# A wrong attempt at relativistic norm conservation

Use Hartree atomic units, $c=1/\alpha$, and energies $\varepsilon$ without the rest energy. In a local potential $V(r)$, the real large and small radial components (multiplied by $r$) obey

$$G'=-\frac{\kappa}{r}G+2McF,\qquad F'=\frac{\kappa}{r}F-\alpha(\varepsilon-V)G,$$

with $M=1+\alpha^2(\varepsilon-V)/2$. Take two orthonormal bound states with the same $\kappa$. Their smooth pseudo-orbitals $u_i$ vanish at the origin and equal $G_i$ for $r\ge R$. Define

$$N_{ij}=\int_0^R(G_iG_j+F_iF_j)\,dr,\qquad Q_{ij}=\int_0^R u_iu_j\,dr.$$

Model the two-projector Te p channel in CdTe by the $5p_{3/2}$ and $6p_{3/2}$ states ($i=1,2$; $\kappa=-2$; $G_i>0$ near the origin) of $V=-Z/r$. Assume $Z$ = 18 and $R$ = 2.5 bohr. All numbers below belong to this model.

## The attempt (wrong)

1. Make the pseudo-orbitals orthonormal: $Q_{ij}=\delta_{ij}-\int_R^\infty G_iG_j\,dr$.
2. The Dirac states are orthonormal too, so $N_{ij}=\delta_{ij}-\int_R^\infty G_iG_j\,dr$.
3. **Wrong answer:** $Q_{ij}=N_{ij}$, so orthonormality conserves all the norms.

**Predict:** will direct integration confirm line 3?

## The symptom

Line 1 gives $Q_{11}$ = 0.7607714, but integrating the Dirac density gives $N_{11}$ = 0.7607589. Off the diagonal, $Q_{12}$ = 0.3180468 against $N_{12}$ = 0.3180467.

**Predict:** which line lost some charge?

## The faulty line

Line 2 omits the exterior small component, $T_{ij}=\int_R^\infty F_iF_j\,dr$. Restoring it gives $Q_{ij}=N_{ij}+T_{ij}$: normalising to one moves that charge into the core. Norm conservation, $Q_{ij}=N_{ij}$, instead requires

$$\langle u_i|u_j\rangle=\delta_{ij}-T_{ij}.$$

**Predict:** does $Q=N$ reproduce the energy slope of $x=G'/G$?

## The mended derivation

The radial equations give

$$(G_1F_2-F_1G_2)'=\alpha(\varepsilon_1-\varepsilon_2)(G_1G_2+F_1F_2).$$

Integrate to $R$ for regular solutions, bound or not, and let the energies merge. With boundary values taken at $R$ and $G(R)\ne0$,

$$cG^2\frac{d(F/G)}{d\varepsilon}=-N,$$

where $N$ is the diagonal norm. Since $x+\kappa/R=2McF/G$,

$$\frac{dx}{d\varepsilon}=-\frac{2MN}{G^2}+\frac{\alpha^2}{2M}\left(x+\frac{\kappa}{R}\right).$$

For an energy-independent Hermitian Schrödinger operator with its nonlocal part inside $R$, the same steps give the slope $-2Q_{ii}/u_i^2$ and

$$u_1u_2'-u_1'u_2=2(\varepsilon_1-\varepsilon_2)Q_{12}.$$

Insert $u_i=G_i$ and the equation for $G'$. Matching the slopes ($i=j$) and reproducing both orbitals with one Hermitian operator ($i\ne j$) require $Q_{ij}=Q^*_{ij}$, where

$$Q^*_{ij}=\frac{M_i+M_j}{2}N_{ij}-\frac{\alpha}{4}(G_iF_j+F_iG_j).$$

A pseudo-orbital carrying the full norm $N$ therefore has the relative slope error

$$\frac{N}{Q^*}-1=-\alpha^2\left[\frac{\varepsilon-V}{2}-\frac{(x+\kappa/R)G^2}{4N}\right]+O(\alpha^4).$$

## The size of the error

**Predict:** of what order in $\alpha$ is the slip?

Outside $R$, $F=\alpha(G'+\kappa G/r)/(2M)$, so $T_{ij}$ is also of order $\alpha^2$.

As the radius $r$ increases past $R$ = 2.5 bohr at fixed $Z$ = 18, the plotted products $F_iF_j/\alpha^2$ trace out what line 2 omitted: the signed area under each curve beyond $R$ is $T_{ij}/\alpha^2$. The diagonal products cannot be negative and leave similar areas, 0.23 and 0.24. The product $F_1F_2$ changes sign and its lobes nearly cancel, leaving only 0.0019, so the slip barely shows off the diagonal.

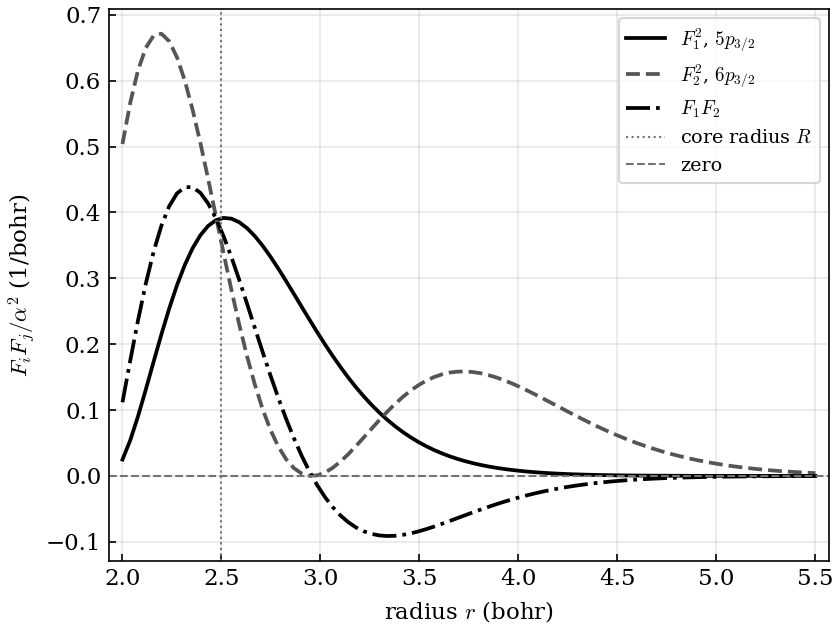

| $ij$ | $N_{ij}$ | Slip $T_{ij}$ | $Q/Q^*-1$, orthonormal | $Q/Q^*-1$, norm-conserving |
|---|---|---|---|---|
| 11 | 0.761 | 1.24 × 10⁻⁵ | −1.96 × 10⁻⁵ | −3.59 × 10⁻⁵ |
| 12 | 0.318 | 1.02 × 10⁻⁷ | −5.71 × 10⁻⁵ | −5.74 × 10⁻⁵ |
| 22 | 0.246 | 1.26 × 10⁻⁵ | −2.70 × 10⁻⁶ | −5.41 × 10⁻⁵ |

The diagonal rows give the slope errors for each orbital treated separately; the off-diagonal row gives the violation of the Hermiticity condition. For state 1 the slip lands closer to $Q^*$ than norm conservation does, so a small slope error does not prove that the norm was conserved. The test for that is $Q_{ij}-N_{ij}=0$.